# Parabolic film growth with partial removal at each contact

## Problem 1. Growth between two contacts

**Lecturer:** A uniform oxide film of thickness $h$ grows on titanium by the parabolic law

$$\frac{d(h^2)}{dt}=K,\qquad K>0 \text{ constant}.$$

Just after an abrasive contact its thickness is $a$. Find the thickness a time $\tau$ later, with no contact in between, and show how the added thickness depends on $a$.

**Solution.**

**Student:** The growth rate is $K/h$, and each contact restarts the clock. So the film adds $\sqrt{K\tau}$ in every interval, whatever $a$ is.

**Lecturer:** Check the rate first. The chain rule gives $2h\,dh/dt=K$, so

$$\frac{dh}{dt}=\frac{K}{2h}.$$

Now integrate the law for $h^2$ from the thickness that the contact left behind:

$$h(\tau)^2=a^2+K\tau .$$

The squares add, not the thicknesses. The added thickness is

$$\sqrt{a^2+K\tau}-a=\frac{K\tau}{\sqrt{a^2+K\tau}+a}.$$

**Student:** The denominator rises with $a$, so a thicker remnant gains less. My $\sqrt{K\tau}$ is the case $a=0$.

**Lecturer:** Yes. The clock restarts from zero thickness if the contact strips the film completely. Otherwise the remnant slows the next interval.

## Problem 2. The steady thickness

**Lecturer:** Contacts come at a fixed interval $\tau$. Each is instantaneous, acts on the whole surface at once and removes the fraction $f$ of the thickness present, with $0<f\le 1$. Between contacts the film loses nothing. Find the thickness $h_p$ just before contact in a cycle that repeats itself.

**Solution.**

**Student:** I would balance gain and loss. Growth at the rate $K/(2h_p)$ for a time $\tau$ must replace $f h_p$, so $h_p^2=K\tau/(2f)$.

**Lecturer:** You used the growth rate at $h_p$ for the whole interval. The film is thickest at that moment, so this is the lowest rate of the cycle, and your gain is too small. Use Problem 1 instead. The contact leaves $a=(1-f)h_p$, and growth must bring the film back to $h_p$:

$$h_p^2=(1-f)^2h_p^2+K\tau .$$

**Student:** Then $\left[1-(1-f)^2\right]h_p^2=K\tau$. The bracket is $2f-f^2=f(2-f)$, so

$$h_p=\sqrt{\frac{K\tau}{f(2-f)}} .$$

**Lecturer:** For $f=1$ this returns $\sqrt{K\tau}$, the growth from bare metal. Your shortcut, call it $h_s=\sqrt{K\tau/(2f)}$, compares with it as

$$\frac{h_s}{h_p}=\sqrt{\frac{f(2-f)}{2f}}=\sqrt{1-\frac f2}.$$

The ratio is below one, and it tends to one as $f\to0$.

## Problem 3. Does the film reach that cycle?

**Lecturer:** Start from bare metal at time zero, with the first contact at time $\tau$. Find the thickness $h_n$ just before contact number $n$. For $f<1$, find how many contacts it takes until $h_n$ is at least a fraction $p$ of $h_p$, with $0<p<1$.

**Solution.**

**Student:** A cycle that repeats itself may still be unstable. A film slightly too thick could drift away from it.

**Lecturer:** Follow the deviation. One contact and one interval of growth give

$$h_{n+1}^2=(1-f)^2h_n^2+K\tau .$$

Subtract the steady equation of Problem 2:

$$h_{n+1}^2-h_p^2=(1-f)^2\left(h_n^2-h_p^2\right).$$

Since $0\le(1-f)^2<1$, every deviation shrinks, whether the film starts too thick or too thin.

**Student:** From bare metal, $h_1^2=K\tau=h_p^2\left[1-(1-f)^2\right]$. The first deviation is therefore $-(1-f)^2h_p^2$, and repeating the step gives

$$h_n=h_p\sqrt{1-(1-f)^{2n}} .$$

**Lecturer:** Now require $h_n\ge p\,h_p$. This means $(1-f)^{2n}\le 1-p^2$. Take logarithms and divide by $2\ln(1-f)$, which is negative, so the inequality turns round:

$$n\ge\frac{\ln(1-p^2)}{2\ln(1-f)} .$$

**Student:** $K$ and $\tau$ have dropped out. The number of contacts needed is set by $f$ and $p$.

## Problem 4. The steady removal rate

**Lecturer:** Define the film removal rate $r$ as the film thickness removed per unit time, averaged over one steady cycle. Find $r$, and compare $f=\tfrac12$ with $f=1$ at the same $K$ and $\tau$.

**Solution.**

**Student:** Half the film per contact should give half the rate of complete removal.

**Lecturer:** That would hold if both contacts met the same thickness. Each contact removes $f h_p$, and $h_p$ itself depends on $f$:

$$r=\frac{f h_p}{\tau}=\frac f\tau\sqrt{\frac{K\tau}{f(2-f)}}=\sqrt{\frac{Kf}{(2-f)\tau}} .$$

For $f=1$ this is $\sqrt{K/\tau}$. For $f=\tfrac12$ it is $\sqrt{K/(3\tau)}$, which is 0.577 of the former.

**Student:** So the half-removing contact does better than half, because it meets a thicker film. What happens for very light contacts?

**Lecturer:** As $f\to0$, $2-f\to2$, and the leading form is

$$r\simeq\sqrt{\frac{Kf}{2\tau}} .$$

The rate then varies as the square root of the removed fraction.

Replacing $2-f$ by 2 gives the leading form, plotted here against $f$ with the full result and your first guess of a rate proportional to $f$, all at fixed $K$ and $\tau$ and in units of $\sqrt{K/\tau}$. The leading form joins the full curve at small $f$ and falls below it as $f$ grows, down to 0.707 of it at $f=1$. The proportional guess meets the full curve only at the two ends and is too low everywhere between.

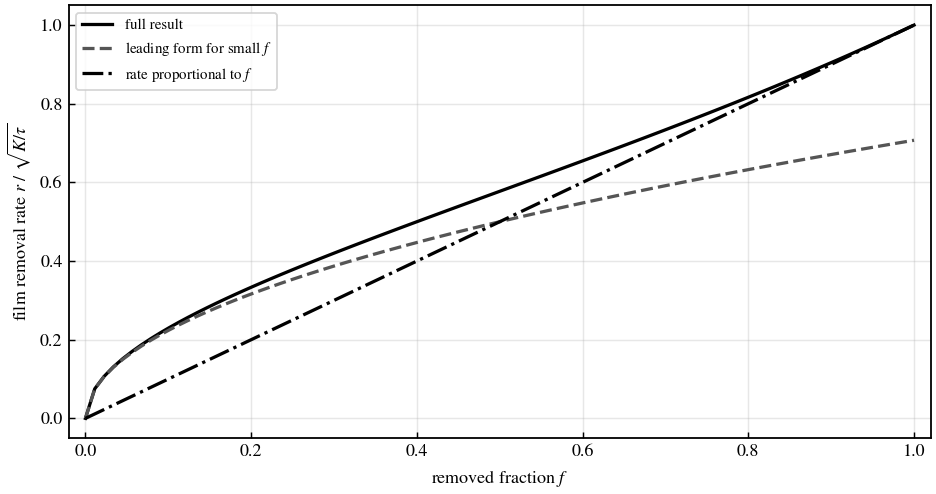

**Student:** Is $r$ also the rate at which the titanium surface recedes?

**Lecturer:** That takes one more premise. Let growth of a film thickness $\Delta h$ consume a metal thickness $b\,\Delta h$, and let the contacts remove film without cutting metal. In the steady cycle the film grown per interval equals the film removed, $f h_p$. The metal therefore recedes at the mean rate

$$r_m=b\,r .$$

## Problem 5. Titanium oxide under light abrasive contacts

**Lecturer:** Take a model oxide film on titanium with an assumed growth constant $K=$ 5 nm²/s, an assumed contact interval $\tau=$ 0.5 s, an assumed removed fraction $f=$ 0.1 and an assumed metal consumption $b=$ 0.6 per unit of film thickness. Find the thickness before and after contact, the film removal rate and the metal recession rate. Find also the number of contacts from bare metal until the thickness before contact reaches the fraction $p=$ 0.99 of its steady value. Then compare two changes: doubling $f$ at fixed $\tau$, and halving $\tau$ at fixed $f$.

**Solution.**

**Student:** Problem 2 gives

$$h_p=\sqrt{\frac{K\tau}{f(2-f)}},$$

which is 3.63 nm before contact. After contact, $(1-f)h_p$ is 3.26 nm. Each contact thus removes 0.363 nm.

**Lecturer:** Divide that by $\tau$, or use the formula of Problem 4. The film removal rate is $r=$ 0.725 nm/s, and the metal recedes at $r_m=$ 0.435 nm/s. These values belong to the model with its assumed parameters.

**Student:** With contacts this light, my shortcut from Problem 2 should do.

**Lecturer:** It replaces $h_p$ by $h_s$, so it lowers the thickness and the rate $f h/\tau$ by the same fraction, $1-\sqrt{1-f/2}$. Here that is 2.53 percent.

**Student:** And the start-up?

**Lecturer:** The smallest whole number that satisfies the inequality of Problem 3 is $n=$ 19. That contact comes 9.50 s after the start from bare metal.

**Student:** For the two changes, I expect doubling $f$ to double the rate, since each contact takes twice the share.

**Lecturer:** It takes twice the share of a thinner film. For $2f<1$, the ratio of the rates is

$$\frac{r(2f)}{r(f)}=\sqrt{\frac{2f}{2-2f}\cdot\frac{2-f}{f}}=\sqrt{\frac{2-f}{1-f}} .$$

Halving $\tau$ multiplies the rate by $\sqrt2$. Because $2-f>2(1-f)$, doubling $f$ raises the rate more than halving $\tau$ does.

| Case | Thickness before contact (nm) | Film removal rate (nm/s) |
|---|---|---|
| Original $f$ and $\tau$ | 3.63 | 0.725 |
| $f$ doubled | 2.64 | 1.05 |
| $\tau$ halved | 2.56 | 1.03 |

**Student:** Neither change doubles the rate, and halving the interval gives the thinner film of the two just before contact.

**Lecturer:** Both follow from the same balance. More frequent or deeper removal thins the film and speeds its growth, until growth over one interval again replaces what one contact takes:

$$h_p=\sqrt{\frac{K\tau}{f(2-f)}},\qquad r=\sqrt{\frac{Kf}{(2-f)\tau}} .$$